# How far can a jetted solder drop fly and still land molten?

A molten drop leaves a nozzle above its melting temperature and crosses cooler gas to a pad. Its superheat is a limited store of heat, and the gas drains it during the flight. The goal is the longest standoff at which the drop still arrives entirely liquid.

At each stop marked **Predict**, cover the lines below it and write your own answer before reading on.

## 1. Premises and symbols

The drop has diameter $D$, density $\rho$ and specific heat $c$ in the liquid state. It detaches at temperature $T_i$, its melting temperature is $T_m$, and the gas far away is at $T_g$, with

$$T_g<T_m<T_i .$$

The standoff $S$ is the path from detachment to first contact with the pad. The nozzle and the pad are at rest, and the drop moves at speed $U$ relative to them. Its speed relative to the surrounding gas is called the slip speed $w$. In still gas $w=U$; in a gas stream that accompanies the drop, $w$ is smaller than $U$.

The derivation uses these premises:

1. The drop is a sphere of constant diameter, and $\rho$, $c$ and the thermal conductivity $k_g$ of the gas are constant.
2. The flight is slow relative to the gas. With $\alpha_g$ the thermal diffusivity of the gas, the Péclet number $\mathrm{Pe}=wD/\alpha_g$ is small, and the heat flow is taken at leading order as $\mathrm{Pe}\to0$. At that order, conduction carries the heat away from the surface.
3. The temperature profile in the gas adjusts to the drop quickly compared with the cooling of the drop. It is therefore treated as steady at each instant.
4. The temperature inside the drop is uniform.
5. Radiation, evaporation and chemical reactions exchange no heat with the drop.
6. The speed $U$ is constant.
7. Freezing begins when the drop reaches $T_m$, so there is no undercooling.

"Landing molten" means here that the drop touches the pad entirely liquid and with some superheat left: its temperature on contact is above $T_m$.

## 2. Heat flow into the gas

Let the drop have temperature $T$ at some instant, and let $r$ be the distance from its centre. By premises 2 and 3, the gas temperature $T_{\rm gas}(r)$ obeys the steady conduction equation. For spherical symmetry this reads

$$\frac{1}{r^2}\frac{d}{dr}\left(r^2\frac{dT_{\rm gas}}{dr}\right)=0 .$$

**Predict.** Which function of $r$ solves this equation, equals $T$ at the surface and approaches $T_g$ far away?

The bracket must be constant, so $dT_{\rm gas}/dr=-A/r^2$ with a constant $A$. A second integration gives $T_{\rm gas}=B+A/r$. The far condition sets $B=T_g$, and the condition at $r=D/2$ sets $A=(T-T_g)D/2$. Hence

$$T_{\rm gas}(r)=T_g+(T-T_g)\frac{D}{2r}.$$

Fourier's law gives the outward heat flux at the surface:

$$q=-k_g\left.\frac{dT_{\rm gas}}{dr}\right|_{r=D/2}=\frac{2k_g}{D}(T-T_g).$$

The heat transfer coefficient $h$ is defined by $q=h(T-T_g)$, so $h=2k_g/D$. With the Nusselt number defined on the diameter,

$$\mathrm{Nu}=\frac{hD}{k_g}=2 .$$

The total heat loss per unit time is the flux times the surface area $\pi D^2$:

$$P=\pi D^2\,\frac{2k_g}{D}(T-T_g)=2\pi k_gD\,(T-T_g).$$

**Predict.** If the diameter doubles at the same temperatures, what happens to the flux and to the total loss?

The flux halves, because the temperature falls over a distance proportional to $D$. The area grows fourfold. Their product, the total loss, doubles. The heat stored in the drop grows with its volume, by a factor of eight, so a larger drop should cool more slowly. The next section turns this comparison into an equation.

## 3. The cooling equation

By premise 4 one temperature describes the whole drop. Its mass is $\rho\pi D^3/6$, and a temperature change $dT$ changes its heat content by $\rho c\,(\pi D^3/6)\,dT$. Before freezing begins, energy conservation gives

$$\rho c\,\frac{\pi D^3}{6}\frac{dT}{dt}=-2\pi k_gD\,(T-T_g).$$

The minus sign expresses that heat leaves a drop hotter than the gas.

**Predict.** Divide by the factor in front of $dT/dt$. Which number appears in front of $k_g$?

The factors of $\pi$ cancel, and $2\times6=12$:

$$\frac{dT}{dt}=-\frac{12k_g}{\rho cD^2}(T-T_g).$$

It is convenient to define the thermal time constant

$$\tau=\frac{\rho cD^2}{12k_g}.$$

The equation becomes $dT/dt=-(T-T_g)/\tau$. Since $T_g$ is constant, the excess $T-T_g$ obeys the equation of exponential decay. With $T=T_i$ at $t=0$,

$$T(t)=T_g+(T_i-T_g)\,e^{-t/\tau}.$$

The time constant contains $D^2$: one factor $D^3$ comes from the stored heat, and one factor $1/D$ from the total loss.

## 4. The time to lose the superheat

Let $t_m$ be the time at which the drop reaches $T_m$. Separating the variables in the cooling equation and integrating from $T_i$ down to $T_m$ gives

$$t_m=\tau\int_{T_m}^{T_i}\frac{dT}{T-T_g}.$$

The order of the limits has absorbed the minus sign. The integrand is positive over the whole range, because $T\ge T_m>T_g$ there. The integral is a logarithm:

$$\boxed{\,t_m=\frac{\rho cD^2}{12k_g}\,\ln\frac{T_i-T_g}{T_m-T_g}\,}$$

**Predict.** What should happen to $t_m$ when the drop starts at its melting temperature, and what when the gas temperature approaches $T_m$ from below?

For $T_i=T_m$ the argument of the logarithm is 1, and $t_m=0$: there is no superheat to lose. For $T_g\to T_m$ the denominator tends to zero and $t_m$ grows without bound. The drop then approaches a gas temperature equal to its melting temperature, and exponential decay does not reach its final value in a finite time.

### An energy check

The heat lost between detachment and $t_m$ should equal the stored superheat. Integrating the loss rate gives

$$\int_0^{t_m}2\pi k_gD(T_i-T_g)e^{-t/\tau}dt
=2\pi k_gD\,\tau\,(T_i-T_g)\left(1-e^{-t_m/\tau}\right).$$

From the boxed result, $e^{-t_m/\tau}=(T_m-T_g)/(T_i-T_g)$, so the last two factors combine to $T_i-T_m$. Inserting $\tau$ gives $2\pi k_gD\,\tau=\rho c\,\pi D^3/6$. The heat lost is therefore

$$\rho c\,\frac{\pi D^3}{6}(T_i-T_m),$$

which is the superheat stored at the start.

### Bounds without a logarithm

**Predict.** Suppose the drop lost heat throughout at its initial rate. Would the resulting time be too short or too long?

The loss rate is proportional to $T-T_g$, so it is largest at the start and smallest at $T_m$. Using the initial rate throughout gives a time that is too short; using the rate at $T_m$ gives one that is too long. Dividing the superheat by these two rates yields

$$\tau\,\frac{T_i-T_m}{T_i-T_g}<t_m<\tau\,\frac{T_i-T_m}{T_m-T_g}.$$

These bounds provide a check on the logarithm in a numerical calculation.

## 5. From a time limit to a standoff limit

At constant speed the drop reaches the pad at $t=S/U$. Its contact temperature, as long as freezing has not begun, is

$$T_{\rm land}=T_g+(T_i-T_g)\,e^{-S/(U\tau)}.$$

**Predict.** Which inequality between $S$, $U$ and $t_m$ ensures that the drop lands above $T_m$?

The temperature decreases steadily with time and equals $T_m$ at $t_m$. The drop is therefore above $T_m$ on contact if $S/U<t_m$. Conversely, if $S/U\ge t_m$, its superheat is gone when it arrives. The criterion is

$$\boxed{\,S<S_{\max}=Ut_m=\frac{U\rho cD^2}{12k_g}\,\ln\frac{T_i-T_g}{T_m-T_g}\,}$$

At equality, the drop arrives just as freezing is about to begin. Such a landing has no superheat and is excluded by the strict inequality.

The speed in $S_{\max}$ is $U$, the speed relative to the pad, because it converts flight time to distance. The speed in the Péclet number is the slip speed $w$, because it describes how gas moves past the drop.

### What happens beyond the limit?

**Predict.** Does a drop that flies slightly farther than $S_{\max}$ arrive completely solid?

It does not, because the latent heat must still be removed. Let $L_f$ be the latent heat per unit mass. Take the solid and liquid densities as equal, and let the entire drop remain at $T_m$ during freezing. The heat loss is then constant, and the solid mass fraction $f$ obeys

$$\rho L_f\frac{\pi D^3}{6}\frac{df}{dt}=2\pi k_gD(T_m-T_g).$$

The right-hand side is constant, so $f$ grows linearly from zero at $t_m$. Complete freezing takes the additional time

$$t_f=\frac{\rho L_fD^2}{12k_g(T_m-T_g)}.$$

For $t_m\le S/U\le t_m+t_f$, the fraction solid on contact is

$$f=\frac{S/U-t_m}{t_f}.$$

Thus $S_{\max}$ marks the start of freezing, while $U(t_m+t_f)$ marks its end. A drop between the two distances lands partly solid.

## 6. Solving the limit for a design quantity

Suppose the standoff is fixed by the equipment. The criterion can then be solved for the drop size or for the starting temperature.

**Predict.** If the standoff is to double while the temperatures, the gas and the speed stay the same, by what factor must the smallest allowed diameter grow?

Since $S_{\max}\propto D^2$, the factor is $\sqrt2$. Solving the criterion for $D$ gives

$$D>D_{\min}=\left[\frac{12k_gS}{\rho cU\ln\dfrac{T_i-T_g}{T_m-T_g}}\right]^{1/2}.$$

For a fixed diameter, the contact condition $T_{\rm land}>T_m$ can be solved for the starting temperature instead:

$$T_i>T_{i,\min}=T_g+(T_m-T_g)\,e^{S/(U\tau)}.$$

The required excess over the gas temperature grows exponentially with standoff. Each additional distance $U\tau$ multiplies it by $e$.

## 7. Checks on the premises

Two of the premises lead to ratios that can be evaluated before the limit is used.

**Gas response.** Diffusion across a distance $D$ in the gas has the time scale $D^2/\alpha_g$. Premise 3 requires this to be short compared with $\tau$. Their ratio is

$$\epsilon_g=\frac{D^2/\alpha_g}{\tau}=\frac{12k_g}{\rho c\,\alpha_g}.$$

The diameter cancels, since both times grow as $D^2$.

**Uniform drop temperature.** Let $k_\ell$ be the thermal conductivity of the liquid metal.

**Predict.** Does the relative temperature difference inside the drop depend on its diameter?

To estimate the difference, insert the uniform cooling rate found above into the heat equation inside the drop:

$$\frac{k_\ell}{r^2}\frac{d}{dr}\left(r^2\frac{dT}{dr}\right)=\rho c\frac{dT}{dt}=-\frac{12k_g}{D^2}(T_s-T_g),$$

where $T_s$ is the surface temperature. The solution that is regular at the centre is

$$T(r)=T_0-\frac{2k_g}{k_\ell D^2}(T_s-T_g)\,r^2,$$

with $T_0$ the central temperature. Setting $r=D/2$ gives

$$\frac{T_0-T_s}{T_s-T_g}=\frac{k_g}{2k_\ell}.$$

The diameter cancels here too. Premise 4 requires this ratio to be small.

## 8. Numerical illustration: a model indium drop in argon

Consider a drop of diameter 40 µm, jetted through argon. The material parameters below are assumed, round values for a model of this setting; the results belong to that model.

An argon stream accompanies the drop, so that its slip speed is smaller than its speed toward the pad.

| Quantity | Value | Status |
|---|---:|---|
| starting temperature $T_i$ | 500 K | given |
| gas temperature $T_g$ | 300 K | given |
| speed toward the pad $U$ | 2 m/s | given |
| planned standoff $S$ | 6 mm | given |
| melting temperature $T_m$ | 430 K | assumed |
| liquid density $\rho$ | 7000 kg/m³ | assumed |
| liquid specific heat $c$ | 250 J/(kg K) | assumed |
| liquid conductivity $k_\ell$ | 40 W/(m K) | assumed |
| latent heat $L_f$ | 30000 J/kg | assumed |
| gas conductivity $k_g$ | 0.02 W/(m K) | assumed |
| gas diffusivity $\alpha_g$ | 3 × 10⁻⁵ m²/s | assumed |
| slip speed $w$ | 0.05 m/s | assumed |

**Step 1: check the ratios.** The Péclet number is $wD/\alpha_g=$ 0.0667, below one tenth. The gas response ratio is $\epsilon_g=$ 0.00457, and the relative temperature difference inside the drop is 2.50 × 10⁻⁴. Both are below one hundredth.

**Step 2: find the time constant.** The formula $\tau=\rho cD^2/(12k_g)$ gives 11.7 ms.

**Predict.** The drop starts 200 K above the gas and melts 130 K above it. Is $t_m$ longer or shorter than $\tau$?

During one time constant the excess falls by the factor $e$. Here it needs to fall by the factor 1.54, which is smaller than $e$, so $t_m$ is shorter than $\tau$.

**Step 3: find the time to lose the superheat.** The logarithm is 0.431, and

$$t_m=\tau\ln\frac{T_i-T_g}{T_m-T_g}$$

gives 5.03 ms. The bounds of section 4 are 4.08 ms and 6.28 ms, and the result lies between them.

**Step 4: convert to distance.** Multiplication by $U$ gives $S_{\max}=$ 10.1 mm. The planned standoff of 6 mm is below this limit, so the model drop lands molten. Its contact temperature is 455 K, which leaves 24.7 K of superheat.

**Step 5: find the design margins.** At the planned standoff and the same starting temperature, the smallest allowed diameter is $D_{\min}=$ 30.9 µm. If the diameter stays at 40 µm instead, the starting temperature must exceed 468 K.

**Step 6: locate the end of freezing.** Removing the latent heat would take a further 10.8 ms. In a longer flight under the same premises, the drop would therefore begin to freeze at 10.1 mm and become completely solid at 31.6 mm. The standoff limit for an entirely liquid landing is the first of these distances, 10.1 mm.

Drop diameter $D$ is varied in the plot of the two distances, with $T_i=$ 500 K, $T_g=$ 300 K, $U=$ 2 m/s and the material parameters of the table held fixed. Below the lower curve the drop lands entirely liquid, between the curves partly solid, and above the upper curve completely solid. The line of the planned standoff, 6 mm, meets the lower curve at $D_{\min}=$ 30.9 µm.

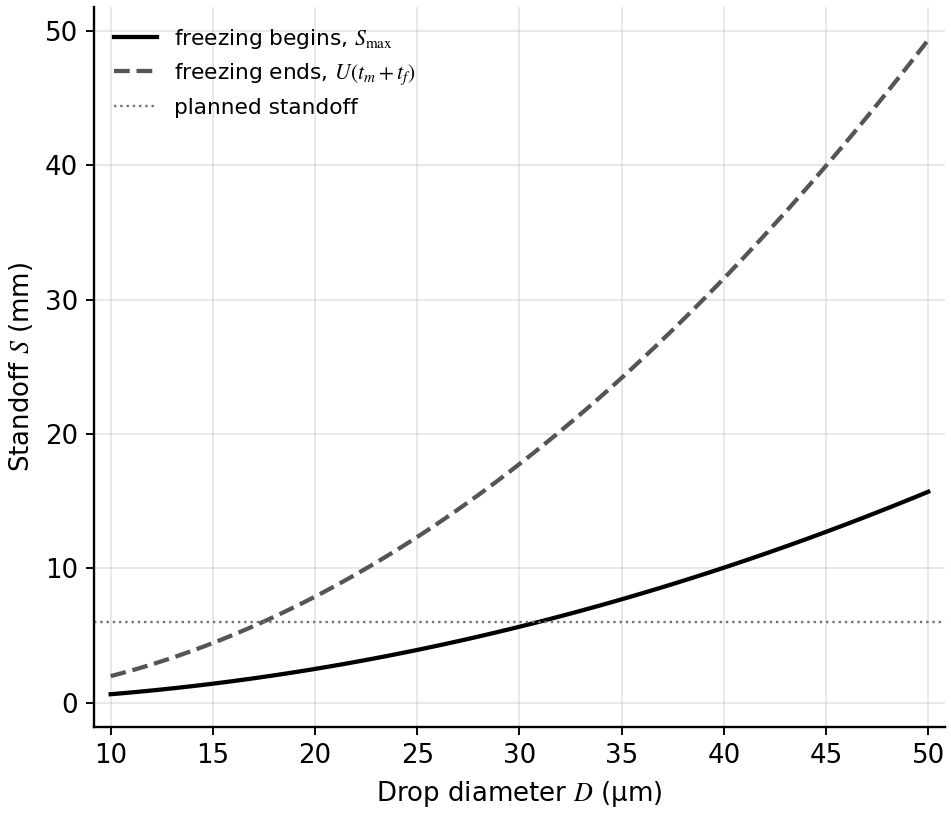

